# Pure configurations and the spin crossover of an octahedral $d^5$ ion

## The thresholds and the assumption

**Student:** Counting pairs with a uniform exchange $J$ puts the high-spin to low-spin crossover at $10Dq=5J$ for $d^4$ and $d^5$, and at $4J$ for $d^6$ and $d^7$. The Racah parameters give four other expressions. But both calculations describe each spin state by one determinant. Why should a determinant be an eigenstate of an interacting shell?

**Lecturer:** That is an assumption, and we can drop it while keeping the other premises. These are an isolated shell of $n$ electrons in five $d$ orbitals with a common radial function, a regular octahedral field, no spin–orbit coupling and zero temperature. The Hamiltonian is

$$H=\Delta\,\hat n_e+\hat V,\qquad \Delta=10Dq>0,$$

where $\hat n_e$ counts the $e_g$ electrons and $\hat V$ is the Coulomb repulsion within the shell. By a threshold I mean the value of $\Delta$ at which the high-spin and low-spin levels cross.

**Student:** To see what was dropped I need every matrix element of $\hat V$, and a list of exchange integrals does not supply them.

**Lecturer:** One formula does. Take the angular part of a real orbital $a$ proportional to $\hat{\mathbf r}\cdot Q_a\hat{\mathbf r}$, with $Q_a$ a symmetric traceless $3\times3$ matrix and $\mathrm{Tr}(Q_aQ_b)=\delta_{ab}$. Label the $t_{2g}$ orbitals $yz$, $zx$, $xy$ by $i=1,2,3$. Each $Q_i$ has $1/\sqrt2$ in the two off-diagonal places that the orbital's name indicates. The $e_g$ orbitals, $e=\theta$ for $3z^2-r^2$ and $e=\epsilon$ for $x^2-y^2$, have diagonal matrices with entries

$$q^\theta=(-1,-1,2)/\sqrt6,\qquad q^\epsilon=(1,-1,0)/\sqrt2 .$$

Let $(ab|cd)$ be the Coulomb energy between the orbital products $\phi_a\phi_b$ and $\phi_c\phi_d$. These products contain multipoles of order 0, 2 and 4, so three independent rotational invariants span the interaction. With $S_{ab}=Q_aQ_b+Q_bQ_a$,

$$(ab|cd)=(A-8B+C)\,\delta_{ab}\delta_{cd}+C\,(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})+6B\,\mathrm{Tr}(S_{ab}S_{cd}).\tag{1}$$

Here $A$, $B\ge0$ and $C>0$ are the Racah parameters, related to the Slater integrals by $F^0=A+7C/5$, $F^2=49B+7C$ and $F^4=63C/5$.

**Student:** Does that reproduce the thresholds?

**Lecturer:** Insert the matrices. Two electrons in one orbital cost $U=A+4B+3C$. In different orbitals they cost $U-2K_{ab}$ with opposite spins and $U-3K_{ab}$ with parallel spins, where $K_{ab}=(ab|ab)$ takes the values

$$K_{12}=K_{13}=K_{23}=K_{\epsilon1}=K_{\epsilon2}=3B+C,\qquad K_{\theta1}=K_{\theta2}=B+C,$$

$$K_{\theta3}=K_{\theta\epsilon}=4B+C,\qquad K_{\epsilon3}=C.$$

Now sum over pairs. I write a determinant as (spin-up orbitals; spin-down orbitals) and omit the common energy $n(n-1)U/2$. Equating the two energies in each row gives the threshold $\Delta_0$.

| Ion | High spin | Energy | Low spin | Energy | $\Delta_0$ |
|---|---|---|---|---|---|
| $d^4$ | $(123\theta;\,)$ | $\Delta-45B-18C$ | $(123;1)$ | $-39B-13C$ | $6B+5C$ |
| $d^5$ | $(123\theta\epsilon;\,)$ | $2\Delta-75B-30C$ | $(123;12)$ | $-60B-20C$ | $\frac{15}{2}B+5C$ |
| $d^6$ | $(123\theta\epsilon;1)$ | $2\Delta-95B-38C$ | $(123;123)$ | $-90B-30C$ | $\frac52B+4C$ |
| $d^7$ | $(123\theta\epsilon;12)$ | $2\Delta-124B-49C$ | $(123\theta;123)$ | $\Delta-120B-45C$ | $4B+4C$ |

A uniform exchange is the case $B=0$, $C=J$, which gives your $5J$ and $4J$. In that case the intermediate-spin $d^6$ determinant $(123\theta;12)$ has the energy $\Delta-33J$. It lies below the low-spin state for $\Delta<3J$ and below the high-spin state for $\Delta>5J$, so in this counting it is never the ground state.

**Student:** Every entry follows from (1). Where did you assume anything?

**Lecturer:** Every entry is an expectation value. The assumption enters when we equate two of them as though they were eigenvalues. That discards the matrix elements of $\hat V$ that change the number of $e_g$ electrons, so that each level keeps a pure configuration. We now restore those elements for $d^5$, the filling of Fe³⁺.

## Which level moves

**Student:** Then both levels will mix with something, and the two shifts might cancel.

**Lecturer:** The high-spin level has nothing to mix with. The Hamiltonian conserves the spin projection, and $(123\theta\epsilon;\,)$ is the single determinant with $M_S=5/2$. It is therefore an eigenstate at every $\Delta$. With the term $10U$ restored, this sextet, $^6A_{1g}$, has the energy

$$E_{\rm HS}=10A-35B+2\Delta.\tag{2}$$

The low-spin determinant is a trial state of symmetry $^2T_{2g}$ with the expectation value $E_0=10A-20B+10C$. By the variational principle the lowest level of that symmetry lies at or below $E_0$. Mixing can therefore move the threshold down, and it cannot move it up.

**Student:** But $t_{2g}^5$ is sixfold degenerate. You cannot apply nondegenerate perturbation theory to one of six determinants.

**Lecturer:** The six form one irreducible representation of the cubic and spin rotations, and $H$ commutes with both. By Schur's lemma the effective Hamiltonian among them is a multiple of the unit matrix. We may thus follow $(123;12)$, whose vacancy is $3{\downarrow}$.

Take $\Delta\,\hat n_e$ as the unperturbed Hamiltonian and $\hat V$ as the perturbation, which makes an expansion in $1/\Delta$. First order gives $E_0$. A two-body operator moves at most two electrons, so second order reaches states at $\Delta$ and at $2\Delta$:

$$E_{\rm LS}=E_0-\frac{W_1}{\Delta}-\frac{W_2}{2\Delta}+O(\Delta^{-2}).\tag{3}$$

Here $W_k$ is the sum of the squared matrix elements of $\hat V$ from our determinant to all determinants with $k$ electrons in $e_g$.

## The first correction

**Student:** I expect $W_1$ to vanish. The $t_{2g}$ and $e_g$ orbitals have different symmetries, so how can one electron pass from one set to the other?

**Lecturer:** By itself it cannot, but it can while a second electron changes its $t_{2g}$ orbital. Multiplying the matrices gives

$$S_{ei}=-q^e_i\,Q_i,\qquad S_{jk}=Q_i/\sqrt2\quad(i,j,k\text{ all different}),$$

and $S_{ii}$ is diagonal. By (1), an integral with one $e_g$ index then vanishes unless its three $t_{2g}$ indices all differ, in which case

$$(ei|jk)=-3\sqrt2\,B\,q^e_i.\tag{4}$$

By the Slater–Condon rules, moving a single electron from $i$ to $e$ involves the integrals $(ei|kk)$ and $(ek|ki)$. Each has a repeated index and vanishes, as you expected.

For a move of two electrons, $a\to c$ and $b\to d$, the rules give $(ca|db)$ for opposite spins and $(ca|db)-(cb|da)$ for equal spins, up to a sign that drops out on squaring. If one electron goes to $e_g$, the other must fill the vacancy $3{\downarrow}$. Equation (4) then leaves three moves for each $e$:

- $1{\uparrow}\to e{\uparrow}$ with $2{\downarrow}\to3{\downarrow}$, of amplitude $-3\sqrt2\,Bq^e_1$;
- $2{\uparrow}\to e{\uparrow}$ with $1{\downarrow}\to3{\downarrow}$, of amplitude $-3\sqrt2\,Bq^e_2$;
- $1{\downarrow}\to e{\downarrow}$ with $2{\downarrow}\to3{\downarrow}$, of amplitude $-3\sqrt2\,B(q^e_1-q^e_2)$.

The vectors $q^\theta$, $q^\epsilon$ and $(1,1,1)/\sqrt3$ form an orthonormal basis, so $\sum_e q^e_iq^e_j=\delta_{ij}-\frac13$. Hence

$$W_1=18B^2\left(\tfrac23+\tfrac23+2\right)=60B^2 .$$

**Student:** That is zero for $B=0$. So the model with uniform $J$ has pure configurations after all?

**Lecturer:** It still has $W_2$. For two electrons going to $e_g$, equation (1) gives

$$(ei|e'j)=\delta_{ij}\left(C\,\delta_{ee'}+6B\,q^e_iq^{e'}_i\right).$$

The factor $\delta_{ij}$ makes both electrons leave the same orbital, so this is pair hopping. The bracket is a $2\times2$ matrix in $e$ and $e'$. Since $\sum_e(q^e_i)^2=\frac23$, its eigenvalues are $4B+C$ and $C$, and the sum of its squared entries is the sum of their squares. Orbitals 1 and 2 each hold a pair, so

$$W_2=2\left[(4B+C)^2+C^2\right].$$

Equation (3) becomes

$$E_{\rm LS}=E_0-\frac{\Gamma}{\Delta}+O(\Delta^{-2}),\qquad \Gamma=W_1+\frac{W_2}{2}=76B^2+8BC+2C^2.\tag{5}$$

Setting this equal to (2) gives $2\Delta=2\Delta_0-\Gamma/\Delta$. To first order in $\Gamma$ the threshold is

$$\boxed{\;\Delta_1=\Delta_0-\frac{\Gamma}{2\Delta_0}=\frac{15}{2}B+5C-\frac{76B^2+8BC+2C^2}{15B+10C}\;}\tag{6}$$

For uniform exchange, pair hopping lowers your $5J$ by $J/5$ at this order.

## Whether the first correction suffices

**Student:** I object to the expansion. You treated $\hat V$ as small against $\Delta$, and then went to the crossover, where the two compete. What is the small parameter?

**Lecturer:** At the crossover no adjustable one is left, because scaling $B$ and $C$ scales the threshold with them. The relative shift depends on the ratio $\rho=C/B$ alone:

$$f(\rho)=\frac{\Delta_0-\Delta_1}{\Delta_0}=\frac{4\,(\rho^2+4\rho+38)}{25\,(2\rho+3)^2},\qquad f'(\rho)=-\frac{8\,(\rho+70)}{25\,(2\rho+3)^3}.$$

It falls monotonically towards $1/25$ as $\rho$ grows. For an assumed ratio $\rho$ = 4, which I keep from here on, it is 9.26 %.

**Student:** That is the size of one term. It says nothing about the next.

**Lecturer:** For the next we need the couplings among the excited states. The $d^5$ shell has ten $^2T_{2g}$ terms, and the matrix $M$ of $\hat V-10A$ among them is the Tanabe–Sugano matrix of that symmetry. It is real and symmetric. In the table $N_m$ is the number of $e_g$ electrons in state $m$, $s=\sqrt6\,B/2$, and unlisted elements vanish.

| $m$ | $N_m$ | $M_{mm}$ | $M_{ml}$ for $l>m$, listed as $l$: value |
|---|---|---|---|
| 1 | 0 | $-20B+10C$ | 2: $6s$; 3: $2s$; 5: $-2\sqrt3B$; 6: $4B+2C$; 7: $2B$ |
| 2 | 1 | $-8B+9C$ | 3: $3B$; 4: $s$; 5: $-\sqrt3s$; 6: $3s$; 7: $3s$; 9: $4B+C$ |
| 3 | 1 | $-18B+9C$ | 4: $3s$; 5: $-\sqrt3s$; 6: $5s$; 7: $-5s$; 8: $C$ |
| 4 | 2 | $-16B+8C$ | 5: $2\sqrt3B$; 8: $-3s$; 9: $-s$ |
| 5 | 2 | $-12B+8C$ | 6: $-10\sqrt3B$; 8: $\sqrt3s$; 9: $\sqrt3s$; 10: $-2\sqrt3B$ |
| 6 | 2 | $2B+12C$ | 8: $-5s$; 9: $-3s$; 10: $4B+2C$ |
| 7 | 2 | $-6B+10C$ | 8: $-5s$; 9: $3s$; 10: $-2B$ |
| 8 | 3 | $-18B+9C$ | 9: $3B$; 10: $-2s$ |
| 9 | 3 | $-8B+9C$ | 10: $-6s$ |
| 10 | 4 | $-20B+10C$ | |

The first row checks our counting. Its squared couplings to states 2 and 3 add up to $W_1$, and those to states 5, 6 and 7 add up to $W_2$.

Third-order perturbation theory adds $\Lambda/\Delta^2$ to (5), with

$$\Lambda=\sum_{m,l>1}\frac{M_{1m}\,(M_{ml}-M_{11}\delta_{ml})\,M_{l1}}{N_mN_l}.$$

For our ratio $\Lambda/B^3$ = 2582. This term is positive, so it opposes the first correction, and at $\Delta_0$ the ratio of their magnitudes is $\Lambda/(\Gamma\Delta_0)$ = 0.67.

**Student:** Then my objection stands. With that ratio I cannot trust (6) for the size of the shift.

**Lecturer:** It stands, and $\Lambda$ shows why. The admixed states have, on the average that $\Lambda$ defines, more Coulomb energy than $t_{2g}^5$, and the denominators in (3) leave that energy out. But we can solve the crossing without expanding. Let $N$ be the diagonal matrix of the $N_m$. A doublet has the energy (2) when $(M+\Delta N)\psi=(2\Delta-35B)\psi$, that is,

$$(2-N)\,\psi=\frac1\Delta\,(M+35B)\,\psi,\tag{7}$$

with unit matrices understood. For our ratio $M+35B$ is positive definite, so all ten doublets start above the sextet at $\Delta=0$. The first crossing, $\Delta_c$, then belongs to the largest eigenvalue $1/\Delta$ of (7).

The result is $\Delta_c/B$ = 25.95, against $\Delta_0/B$ = 27.50 and $\Delta_1/B$ = 24.95. The full shift is downward by 5.6 %. The first correction has the right sign and overshoots the full shift by a factor of 1.6.

Solving (7) locates the point where the lowest doublet falls through the sextet, and the plot shows their energy difference against $\Delta/B$ for $\rho$ = 4, with the pure configuration and the two truncated expansions beside the full result. Equation (5) puts the doublet too low and crosses at $\Delta/B$ = 24.66, slightly below $\Delta_1/B$ because (6) keeps only the first order in $\Gamma$. Adding $\Lambda/\Delta^2$ puts the doublet too high, so the full crossing $\Delta_c$ lies between those of the two expansions.

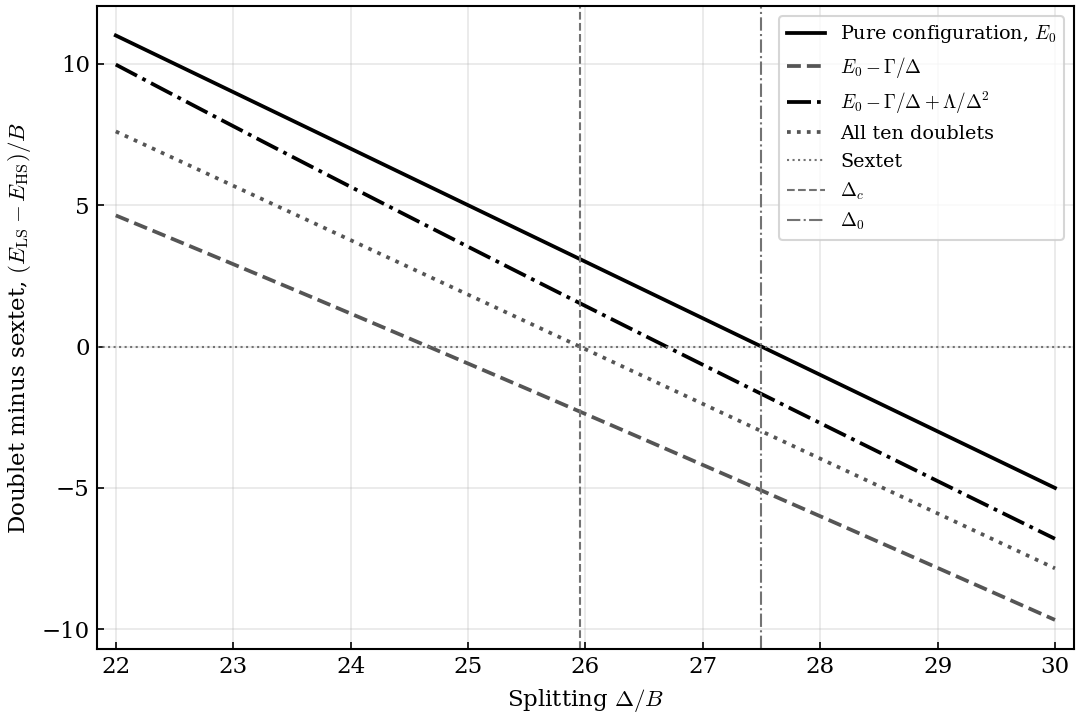

## The size for Fe³⁺ in Fe₂O₃ under pressure

**Student:** Why should that many per cent matter for a crossover driven by pressure?

**Lecturer:** Model Fe³⁺ in Fe₂O₃ as one such $d^5$ ion in a regular oxygen octahedron under static compression. All the following parameters are assumed, so the results belong to the model and not to the real oxide.

- The Racah parameter $B$ is 0.08 eV, so $C$ is 0.32 eV, and neither depends on pressure.
- The splitting at zero pressure is $\Delta_a$ = 1.5 eV.
- The splitting varies with the bond length as $R^{-\nu}$, with $\nu$ = 5, and the volume varies as $R^3$.
- The bulk modulus is $\kappa_0+\kappa'P$, with $\kappa_0$ = 200 GPa and $\kappa'$ = 4.

The definition of the bulk modulus gives $d\ln R/dP=-1/[3(\kappa_0+\kappa'P)]$. Multiplying by $-\nu$ gives $d\ln\Delta/dP$, and integrating from zero pressure yields

$$P(\Delta)=\frac{\kappa_0}{\kappa'}\left[\left(\frac{\Delta}{\Delta_a}\right)^{3\kappa'/\nu}-1\right].\tag{8}$$

The three thresholds then translate into these crossover pressures.

| Treatment | Threshold (eV) | Pressure (GPa) |
|---|---|---|
| Pure configurations, $\Delta_0$ | 2.20 | 75.4 |
| First correction, $\Delta_1$ | 2.00 | 49.3 |
| All ten doublets, $\Delta_c$ | 2.08 | 59.1 |

The first correction lowers the threshold by 0.20 eV and the pressure by 26 GPa. The full mixing lowers them by 0.12 eV and 16 GPa, which is 22 % of the uncorrected pressure.

**Student:** The pressure moves by a larger fraction than the threshold. Where does the amplification come from?

**Lecturer:** Pressure has to supply just the part of the splitting that exceeds $\Delta_a$, and the lattice stiffens while it does so. Differentiating (8),

$$\frac{d\ln P}{d\ln\Delta}=\frac{3}{\nu}\,\frac{\kappa_0+\kappa'P}{P},$$

which equals 4.0 at the uncorrected crossover.

**Student:** But you chose $\Delta_a$. Another choice could hide the whole correction.

**Lecturer:** In a single crossover pressure it could. Equation (8) depends on the ratio $\Delta/\Delta_a$, so the pure-configuration formula with $\Delta_a$ raised by 6.0 % returns the pressure of the full calculation. That is also the error in $\Delta_a$ if you infer it from a given crossover pressure while ignoring the mixing. One measure of the correction is free of that choice:

$$\frac{P(\Delta_c)+\kappa_0/\kappa'}{P(\Delta_0)+\kappa_0/\kappa'}=\left(\frac{\Delta_c}{\Delta_0}\right)^{3\kappa'/\nu}.$$

It contains neither $\Delta_a$ nor, at fixed $\rho$, the value of $B$, and here it equals 0.87.

**Student:** And if I had used a uniform $J$, would the mixing have been my main error?

**Lecturer:** Not if you take $J$ as the mean of the ten exchange integrals, $J=\frac52B+C$. Then $5J$ exceeds $\Delta_0$ by $5B$, which is 0.40 eV in this model and larger than either estimate of the mixing shift. Resolving the exchange integrals takes the threshold from 2.60 eV to 2.20 eV. Dropping the pure configurations takes it on to 2.08 eV, because the doublet gains energy by promoting electrons to $e_g$ while the sextet has no state to mix with.